Kelvin's thermoelastic effect in a loaded bar, and a stress reading on an aluminium strip

Conventions. My bar has unloaded length L₀ and cross-section A₀ at the reference temperature T₀, and volume V₀ = A₀L₀. An axial force F acts on it, positive in tension. I use the nominal stress σ = F/A₀ and the strain ε = (L − L₀)/L₀. The side faces carry no load, and I set the ambient pressure to zero. The internal energy u, the entropy s and the mass ρ are all counted per reference volume. The deformation is elastic and reversible, so T and σ fix the state. I define

α = (∂ε/∂T)_σ, the axial expansion coefficient at the stress σ,
c_σ = (T/ρ)(∂s/∂T)_σ, the specific heat at constant stress,
1/E_T = (∂ε/∂σ)_T and 1/E_S = (∂ε/∂σ)_S, the isothermal and the adiabatic compliance.

The index S means that the entropy of the bar is held fixed. I write C = ρc_σ for the heat capacity per reference volume, and I take C and E_T to be positive.

Problem 1. Which potential belongs to the variables T and σ, and what does it say about the entropy change under load?

Solution. When the bar lengthens by dL, the force does the work F dL. Per reference volume this is

F dL/(A₀L₀) = σ dε.

In a reversible change the heat taken up is T ds, so the first and second laws together give

du = T ds + σ dε.

I want T and σ as the independent variables. So I subtract Ts and σε and define the Gibbs energy per reference volume, g = u − Ts − σε. Its differential is

dg = T ds + σ dε − T ds − s dT − σ dε − ε dσ = −s dT − ε dσ.

I read off s = −(∂g/∂T)_σ and ε = −(∂g/∂σ)_T. For a twice continuously differentiable g the mixed second derivatives agree, and therefore

(∂s/∂σ)_T = (∂ε/∂T)_σ = α.   (1)

A bar that expands on heating at fixed load gains entropy when it is stretched at fixed temperature. To keep its temperature it has to take up the heat Tα dσ per reference volume.

Problem 2. The same bar is now loaded without heat exchange. How does its temperature change?

Solution. I expand the entropy in T and σ, with the definition of C for the first coefficient and (1) for the second:

ds = (C/T) dT + α dσ.   (2)

A reversible change without heat exchange has ds = 0. Solving for dT/dσ gives Kelvin's coefficient,

(∂T/∂σ)_S = −Tα/C = −Tα/(ρc_σ).   (3)

With α > 0 the bar cools when the tension rises and warms when the tension falls. The heat that Problem 1 drew from outside is now drawn from the bar itself, which is where the minus sign comes from.

The units agree: Tα is a pure number, and 1/C has the unit m³ K/J, which is K/Pa.

Problem 3. How much stiffer is the bar when no heat flows?

Solution. The strain also depends on T and σ:

dε = α dT + dσ/E_T.   (4)

Along the adiabatic path I insert dT = −(Tα/C) dσ from (3) and divide by dσ:

1/E_S = 1/E_T − Tα²/(ρc_σ).   (5)

The correction contains α squared, so E_S exceeds E_T for either sign of α, as long as α is not zero and the right-hand side stays positive. The mechanism for α > 0 is this: tension cools the bar, the cooling contracts it, and the contraction removes part of the extension.

I define the relaxation strength as the compliance gap divided by the isothermal compliance:

Δ = (1/E_T − 1/E_S)/(1/E_T) = (E_S − E_T)/E_S = E_T α²T/(ρc_σ).   (6)

If I divide the modulus gap by E_T instead, (5) gives (E_S − E_T)/E_T = E_S α²T/(ρc_σ). The two definitions differ in which modulus stands in front, and I stay with (6).

There is a second way to read Δ. At fixed strain (4) gives dσ = −E_Tα dT. I put this into (2) and obtain the heat capacity per reference volume at fixed axial strain,

C_ε = T(∂s/∂T)_ε = C − Tα²E_T = C(1 − Δ).

From (6), E_T/E_S = 1 − Δ, and so

E_S/E_T = C/C_ε.

The ratio of the moduli equals the ratio of the heat capacities. A bar with C_ε > 0 therefore has Δ < 1, which keeps the right-hand side of (5) positive.

Problem 4. The bar already carries a stress σ. Which expansion coefficient enters (3), (5) and (6)?

Solution. It is the α at that stress, because I defined α as a derivative at constant σ. To find it I assume that the strain is linear in the stress at each temperature:

ε(T, σ) = ε₀(T) + σ/E(T).

Here ε₀ is the free thermal strain and E(T) is the isothermal modulus, so E_T = E(T) at every stress. I differentiate at constant σ and write α₀ = dε₀/dT for the coefficient of the unloaded bar:

α(σ) = α₀ − (σ/E²) dE/dT.   (7)

If the modulus falls on heating, the second term is positive in tension. The reason is visible in the strain: the stretched bar softens as it warms, so the fixed load extends it further.

The heat capacity can depend on stress too. I differentiate C = T(∂s/∂T)_σ with respect to σ, exchange the order of the derivatives and use (1):

(∂C/∂σ)_T = T(∂²ε/∂T²)_σ.   (8)

So (3), (5) and (6) keep their form at finite stress, with α from (7) and with C taken at the same stress.

Problem 5. I want a model in which the finite-stress effect can be followed along a whole adiabat. Which g will do, and what is T(σ)?

Solution. By (8), C is independent of stress if the strain is linear in T at fixed σ. I therefore assume constant α₀, constant C and a compliance that is linear in T:

1/E(T) = 1/E₀ + b(T − T₀), with b = −(1/E²) dE/dT.

Since b is the derivative of 1/E, it is the same number at every temperature of the model, and I can evaluate it at T₀. The Gibbs energy

g = −C[T ln(T/T₀) − T + T₀] − α₀σ(T − T₀) − (σ²/2)[1/E₀ + b(T − T₀)]

gives, by differentiation,

ε = α₀(T − T₀) + σ[1/E₀ + b(T − T₀)],
s = C ln(T/T₀) + α₀σ + bσ²/2.

The first line is the strain I wanted, and it gives α(σ) = α₀ + bσ, in agreement with (7). The second line contains the adiabat. I start at the temperature T₀ and the mean stress σ_m, and I write δ = σ − σ_m. Equal entropy at the start and at σ requires

C ln(T/T₀) = −α₀(σ − σ_m) − b(σ² − σ_m²)/2.

With σ² − σ_m² = 2σ_mδ + δ² the right-hand side becomes −(α_mδ + bδ²/2), where

α_m = α₀ + bσ_m

is the expansion coefficient at the mean stress. Hence

T = T₀ exp[−(α_mδ + bδ²/2)/C].   (9)

As a check I differentiate (9): dT/dσ = −T(α_m + bδ)/C = −T(α₀ + bσ)/C. This is (3) with the coefficient of (7), at every point of the path.

Problem 6. The stress oscillates as σ = σ_m + σ_a sin ωt, still without heat exchange. What does a thermometer on the bar record?

Solution. I expand (9) to second order in δ. The first derivative of T/T₀ at δ = 0 is −α_m/C, and the second is −b/C + α_m²/C². So

T − T₀ = −(T₀α_m/C) δ − (T₀/2)(b/C − α_m²/C²) δ².

Now δ = σ_a sin ωt and δ² = (σ_a²/2)(1 − cos 2ωt), which gives

T − T₀ = −(T₀α_mσ_a/C) sin ωt − B + B cos 2ωt,
B = (T₀σ_a²/4)(b/C − α_m²/C²).   (10)

To this order the signal at the loading frequency is proportional to σ_a and contains the mean stress through α_m. The signal at twice the frequency is proportional to σ_a². It has two sources: the change of α with stress, which gives b, and the change of the temperature that multiplies α in (3), which gives α_m²/C.

Problem 7. The bar is a flat strip of thickness d that exchanges heat with surroundings at T₀. How fast must I load it for (3) to hold, and why does Δ deserve the name relaxation strength?

Solution. I assume that the temperature is uniform in the strip and that each of the two broad faces gives off the heat flux h(T − T₀), with a constant h. The edges and ends exchange nothing. A strip of face area A has the volume Ad and loses 2Ah(T − T₀) per unit time, so

T ds/dt = −(2h/d)(T − T₀).

I insert (2), write θ = T − T₀ and keep terms of first order in σ_a. This leaves α_m and C at the mean stress:

C dθ/dt + T₀α_m dσ/dt = −(2h/d) θ.

With the time constant τ = Cd/(2h) this becomes

τ dθ/dt + θ = −(T₀α_m/C) τ dσ/dt.   (11)

For σ = σ_m + σ_a sin ωt and x = ωτ the periodic solution is

θ = −(T₀α_mσ_a/C) (x² sin ωt + x cos ωt)/(1 + x²).   (12)

To verify it, I note that τ dθ/dt turns the bracket x² sin ωt + x cos ωt into x³ cos ωt − x² sin ωt. The sum with the original bracket is x(1 + x²) cos ωt. After division by 1 + x² this is x cos ωt, which matches the right-hand side of (11).

The amplitude of (12) is

θ_a = (T₀α_mσ_a/C) x/√(1 + x²).   (13)

For x → ∞ it tends to the value that (3) gives. For x → 0 it vanishes, and the strip stays isothermal. At finite x the signal leads the adiabatic one by the angle arctan(1/x).

The strain about its mean is δ/E_T + α_mθ. Its part in phase with the stress has the compliance

J′ = 1/E_T − (T₀α_m²/C) x²/(1 + x²),

which runs from 1/E_T at slow loading to 1/E_S at fast loading. The part −J″σ_a cos ωt lags by a quarter period and has

J″ = (T₀α_m²/C) x/(1 + x²) = (Δ/E_T) x/(1 + x²).

The mean stress does no net work over a closed cycle, so the work lost per cycle and reference volume is, to second order in σ_a,

W = ∮σ dε = πJ″σ_a².   (14)

The function x/(1 + x²) has its maximum 1/2 at x = 1. The largest J″ is therefore Δ/(2E_T), and the total step of the compliance is Δ/E_T. Both the loss and the stiffening are set by Δ.

The loss peaks at x = 1, where the compliance has made half of its step from the isothermal to the adiabatic value, and it dies away towards slow and fast loading. The curves show J″ and the drop 1/E_T − J′, both divided by Δ/E_T, against x = ωτ at fixed T₀ and fixed mean stress.

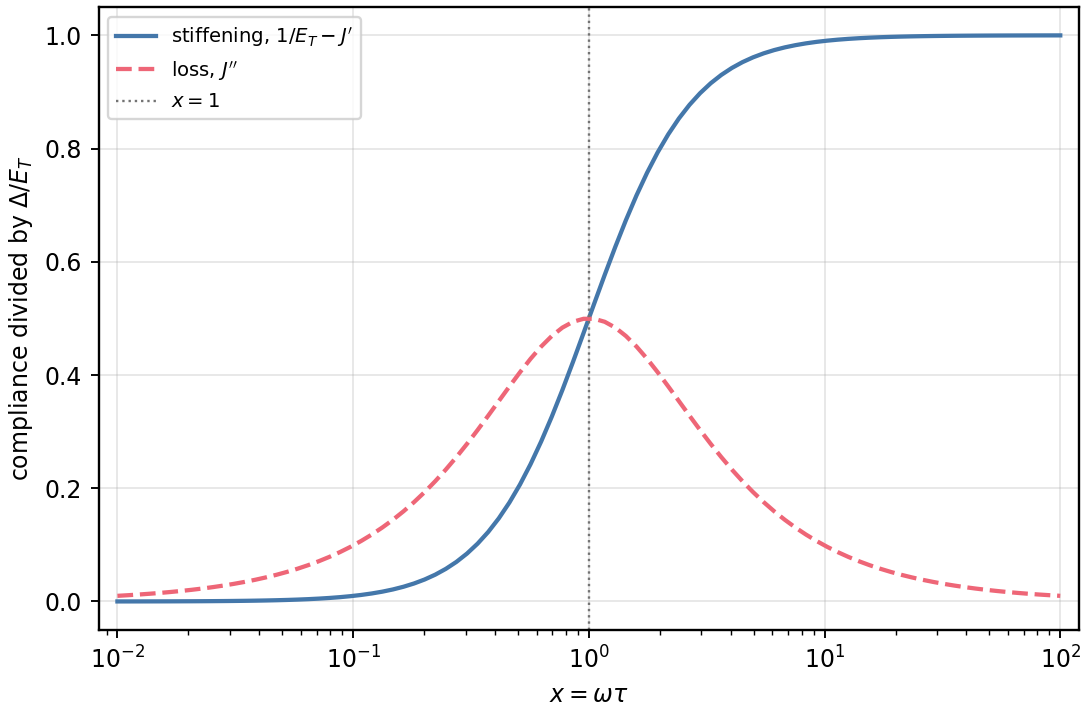

Problem 8. For the application I need E_T of a cubic crystal loaded along a cube axis. How does it follow from the elastic constants C₁₁ and C₁₂?

Solution. At constant temperature and for small strains about the unloaded state, Hooke's law along the cube axes gives an axial stress σ = C₁₁ε₁ + 2C₁₂ε₂, where ε₂ is the common lateral strain. The side faces are free:

0 = C₁₂ε₁ + (C₁₁ + C₁₂)ε₂, so ε₂ = −C₁₂ε₁/(C₁₁ + C₁₂).

I insert this and divide by ε₁:

E_T = C₁₁ − 2C₁₂²/(C₁₁ + C₁₂) = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂).   (15)

For the last step I checked that the numerator C₁₁² + C₁₁C₁₂ − 2C₁₂² factors as written.

Problem 9. A free-standing strip of aluminium wiring film, a thin plate in shape, is loaded along its length and examined by thermoelastic stress analysis: I read the temperature oscillation and want the stress oscillation. The strip is at 293 K, the mean tension is 30 MPa, the load runs at 50 cycles per second, and the temperature amplitude is 0.05 K. What is σ_a?

Solution. I collect the inputs first.

Compiled values for aluminium: the linear expansion coefficient is 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL). The elastic constants at room temperature are C₁₁ = 106.75 GPa and C₁₂ = 60.41 GPa (listed by D. N. Blaschke).

Assumed parameters of the model strip:
- a single crystal with a cube axis along the load, under uniform stress;
- density 2700 kg/m³ and specific heat c_σ = 900 J/(kg K);
- a modulus that falls by 40 MPa per kelvin;
- thickness 2000 nm;
- heat transfer coefficient h = 20 W/(m² K) on each broad face.

I also assume that the listed elastic constants are isothermal, and I use the closed model of Problem 5. The results below belong to this model strip.

Step 1, the modulus. Equation (15) gives E_T = 63.1 GPa.

Step 2, the expansion coefficient under load. The softening term is b = 1.01 × 10⁻⁵ per GPa and kelvin. At the mean tension it raises the coefficient from 23.1 to α_m = 23.40 ppm/K, an increase of 1.3 percent.

Step 3, Kelvin's coefficient. With C = 2.43 × 10⁶ J/(m³ K), equation (3) at the mean stress gives a cooling of 2.82 K per GPa of added tension, which is the same number in mK per MPa.

Step 4, the heat exchange. The time constant is τ = Cd/(2h) = 0.121 s, and with ω = 2π times the loading frequency I get x = ωτ = 38.2. The factor x/√(1 + x²) in (13) falls short of 1 by 0.034 percent, and the phase lead arctan(1/x) is 1.5 degrees. So the loading is close to adiabatic for this strip. The loss peak x = 1 would lie at 1.31 cycles per second.

Step 5, the stress. I solve (13) for the stress amplitude:

σ_a = (Cθ_a/(T₀α_m)) √(1 + x²)/x = 17.73 MPa.

If I leave out both the mean stress and the heat exchange, I get Cθ_a/(T₀α₀) = 17.95 MPa instead. This is too high by 1.3 percent, because the unloaded coefficient α₀ is smaller than α_m and the heat exchange offsets just a part of that error.

Step 6, the second harmonic. For the stress amplitude of step 5 and with the heat exchange switched off, (10) gives an amplitude B = 9.31 × 10⁻⁵ K at twice the loading frequency. It is 0.19 percent of the amplitude I read at the loading frequency.

Step 7, the relaxation strength. Equation (6) with α_m gives Δ = 0.00417. The adiabatic modulus E_S = E_T/(1 − Δ) lies 0.264 GPa above the isothermal one. At the loading frequency the work lost per cycle is, from (14), W = 1.71 J/m³.

The reading thus yields a stress amplitude of 17.7 MPa about the mean tension of 30 MPa. The conversion uses α at the mean stress, as (7) requires.